## Orbital entanglement of a two-electron bond under superselection rules

### Model and conventions

A symmetric silicon surface dimer is modelled by two orthonormal dangling orbitals, $a$ and $b$, one on each atom. They hold two electrons, which form a $\pi$ bond. The orbitals of even and odd symmetry under exchange of the atoms are

$$g=\frac{a+b}{\sqrt2},\qquad u=\frac{a-b}{\sqrt2}.$$

With $|g^2\rangle=g^\dagger_\uparrow g^\dagger_\downarrow|0\rangle$ and $|u^2\rangle=u^\dagger_\uparrow u^\dagger_\downarrow|0\rangle$, the bond state is

$$|\Psi\rangle=c_1|g^2\rangle-c_2|u^2\rangle,\qquad c_1\ge c_2\ge0,\qquad c_1^2+c_2^2=1 .$$

Occupation states are ordered with the operators of $a$ to the left of those of $b$, and within an orbital $\uparrow$ stands to the left of $\downarrow$. This ordering maps the Fock space onto a tensor product of two four-state spaces, each with the states $0,\uparrow,\downarrow,2$. Entropies use the natural logarithm, with $0\ln0=0$.

### Probabilities and entropy of one orbital

Inserting $g$ and $u$ gives

$$|\Psi\rangle=\frac{c_1-c_2}{2}\big(|2,0\rangle+|0,2\rangle\big)+\frac{c_1+c_2}{2}\big(|{\uparrow},{\downarrow}\rangle-|{\downarrow},{\uparrow}\rangle\big).$$

The minus sign comes from $b^\dagger_\uparrow a^\dagger_\downarrow=-a^\dagger_\downarrow b^\dagger_\uparrow$. Each state of $a$ is paired with a different state of $b$, so tracing out $b$ leaves a diagonal density matrix $\rho_a$. With $s=2c_1c_2$, which runs from 0 to 1, its eigenvalues are

$$p_0=p_2=\frac{1-s}{4},\qquad p_\uparrow=p_\downarrow=\frac{1+s}{4}.$$

Because $|\Psi\rangle$ is pure, the entropy of $\rho_a$ is the entanglement between the two orbitals when no superselection rule is imposed:

$$S=\ln2-\frac{1+s}{2}\ln\frac{1+s}{2}-\frac{1-s}{2}\ln\frac{1-s}{2},\qquad \frac{dS}{ds}=-\operatorname{artanh}s .$$

The derivative is negative for $0<s<1$. The entropy therefore falls from $\ln4$ at $c_2=0$ to $\ln2$ at $c_1=c_2$.

### Effect of the superselection rules

Let $Q$ be either the parity $(-1)^n$ or the electron number $n$ of an orbital. Under the rule for $Q$, the admissible observables on each orbital commute with the $Q$ of that orbital. Write

$$|\Psi\rangle=\sum_q\sqrt{p_q}\,|\psi_q\rangle,$$

where orbital $a$ has the value $q$ in $|\psi_q\rangle$. Products of admissible observables have no matrix elements between different $q$, so $|\Psi\rangle$ gives the same expectation values as the mixture of the $|\psi_q\rangle$ with weights $p_q$. The entanglement under the rule is defined here as the average over these locally distinguishable sectors,

$$E_Q=\sum_q p_q\,S(\rho_q),\qquad \rho_q=\operatorname{Tr}_b|\psi_q\rangle\langle\psi_q| .$$

**Parity.** The even sector contains $|2,0\rangle$ and $|0,2\rangle$ with equal weights. The odd sector contains $|{\uparrow},{\downarrow}\rangle$ and $|{\downarrow},{\uparrow}\rangle$ with equal weights. Each sector has entropy $\ln2$, hence

$$E_P=\ln2\quad\text{for every } s .$$

**Number.** The states $|2,0\rangle$ and $|0,2\rangle$ now lie in different sectors, and each is a product state. The sector with one electron per orbital has weight $(1+s)/2$ and entropy $\ln2$, hence

$$E_N=\frac{1+s}{2}\ln2 .$$

At $c_2=0$ the three measures are $S=\ln4$, $E_P=\ln2$ and $E_N=\tfrac12\ln2$. At $c_1=c_2$ all three equal $\ln2$.

How much entanglement does each superselection rule leave as the bond state changes from $c_2=0$ to $c_1=c_2$? The plot shows $S$, $E_P$ and $E_N$ against $s$, the only parameter on which they depend. $S$ falls and $E_N$ rises towards the constant $E_P$, so the rules matter most at $s=0$ and the three curves meet at $s=1$.

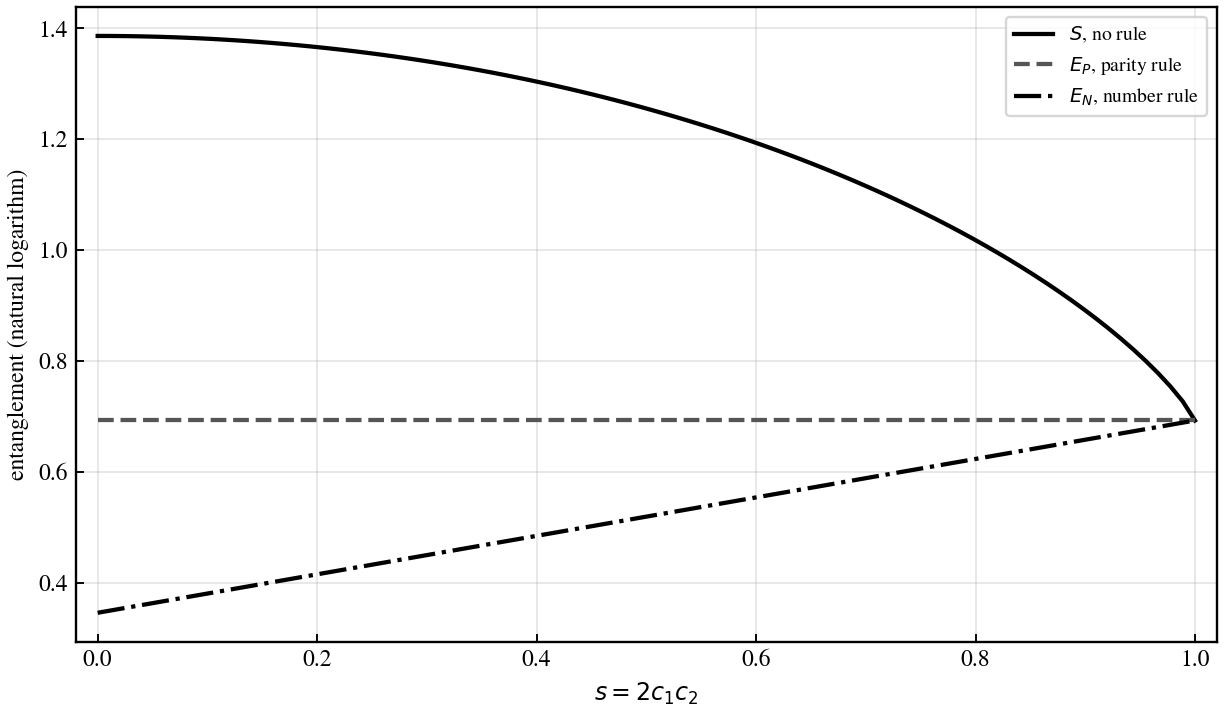

### Closed solution of the two-site model

The coefficients follow from a Hamiltonian with hopping $t>0$ and on-site repulsion $U\ge0$:

$$H=-t\sum_\sigma\left(a^\dagger_\sigma b_\sigma+b^\dagger_\sigma a_\sigma\right)+U\left(n_{a\uparrow}n_{a\downarrow}+n_{b\uparrow}n_{b\downarrow}\right).$$

The orbitals $g$ and $u$ have the one-electron energies $-t$ and $+t$. Both $|g^2\rangle$ and $|u^2\rangle$ contain $|2,0\rangle$ and $|0,2\rangle$ with amplitude $1/2$ each, so every matrix element of the repulsion between them is $U/2$. In the basis $(|g^2\rangle,|u^2\rangle)$,

$$H=\begin{pmatrix}-2t+U/2&U/2\\U/2&2t+U/2\end{pmatrix}.$$

Set $c_1=\cos\theta$ and $c_2=\sin\theta$. The energy of $|\Psi\rangle$ is $U/2-2t\cos2\theta-(U/2)\sin2\theta$, and its minimum lies at $\tan2\theta=U/(4t)$. Therefore

$$s=\sin2\theta=\frac{U}{\sqrt{U^2+16t^2}},\qquad E_0=\frac{U-\sqrt{U^2+16t^2}}{2}.$$

The limit $U/t\to0$ gives $c_2=0$. Dissociation is represented by $t\to0$ at fixed $U>0$, which gives $s\to1$ and $c_1=c_2$.

The same state fixes the bond index. The spin-summed one-electron density matrix has occupations $2c_1^2$ in $g$ and $2c_2^2$ in $u$, so its element between $a$ and $b$ is $P_{ab}=c_1^2-c_2^2$. The Wiberg index in this orthonormal basis is

$$W=P_{ab}^2=(c_1^2+c_2^2)^2-4c_1^2c_2^2=1-s^2 .$$

Thus, as $s$ rises from 0 to 1, $W$ falls from 1 to 0, while $E_N=\tfrac12\left(1+\sqrt{1-W}\right)\ln2$ doubles.

### Numbers

The repulsion is assumed to be $U=$ 1.5 eV, and the hopping takes the assumed values 0.5, 0.2 and 0.05 eV. The results belong to this model. For the largest hopping, $s=$ 0.600, $c_1^2=$ 0.900 and $c_2^2=$ 0.100. The localised orbital is empty with probability 0.100 and doubly occupied with the same probability; it holds a single electron of given spin with probability 0.400. The ground-state energy is −0.500 eV.

| Case | $s$ | $S$ | $E_P$ | $E_N$ | $W$ |
|---|---|---|---|---|---|
| $c_2=0$ | 0 | 1.39 | 0.693 | 0.347 | 1 |
| $t=$ 0.5 eV | 0.600 | 1.19 | 0.693 | 0.555 | 0.640 |
| $t=$ 0.2 eV | 0.882 | 0.917 | 0.693 | 0.652 | 0.221 |
| $t=$ 0.05 eV | 0.991 | 0.721 | 0.693 | 0.690 | 0.0175 |
| $t\to0$ | 1 | 0.693 | 0.693 | 0.693 | 0 |

### Comparison with the general statement

Consider any pure state of two orbitals with a definite total electron number. The value $q$ of the number or parity on $a$ then fixes the corresponding value on $b$. States $|\psi_q\rangle$ with different $q$ have orthogonal parts on $b$, so $\rho_a$ is block diagonal with blocks $p_q\rho_q$. Its entropy separates into

$$S=-\sum_q p_q\ln p_q+\sum_q p_qS(\rho_q),$$

and therefore

$$E_Q=S-H_Q,\qquad H_Q=-\sum_qp_q\ln p_q .$$

A superselection rule removes the Shannon entropy $H_Q$ of the local quantum number. Since the number determines the parity, $H_N\ge H_P\ge0$, and the order $E_N\le E_P\le S$ follows.

In the two-site model the parity probabilities are $(1-s)/2$ and $(1+s)/2$. The number probabilities are $(1-s)/4$, $(1+s)/2$ and $(1-s)/4$ for $n=0,1,2$. At $t=$ 0.5 eV they give $H_P=$ 0.500 and $H_N=$ 0.639. Subtraction from $S=$ 1.19 yields $E_P=$ 0.693 and $E_N=$ 0.555, in agreement with the sector averages in the table.

At $c_2=0$ the general relation gives $H_P=\ln2$ and $H_N=\tfrac32\ln2$, which leave $\ln2$ and $\tfrac12\ln2$ of the original $\ln4$. At dissociation each orbital holds one electron, so $H_P=H_N=0$ and the remaining $\ln2$ is the entanglement of the spin singlet.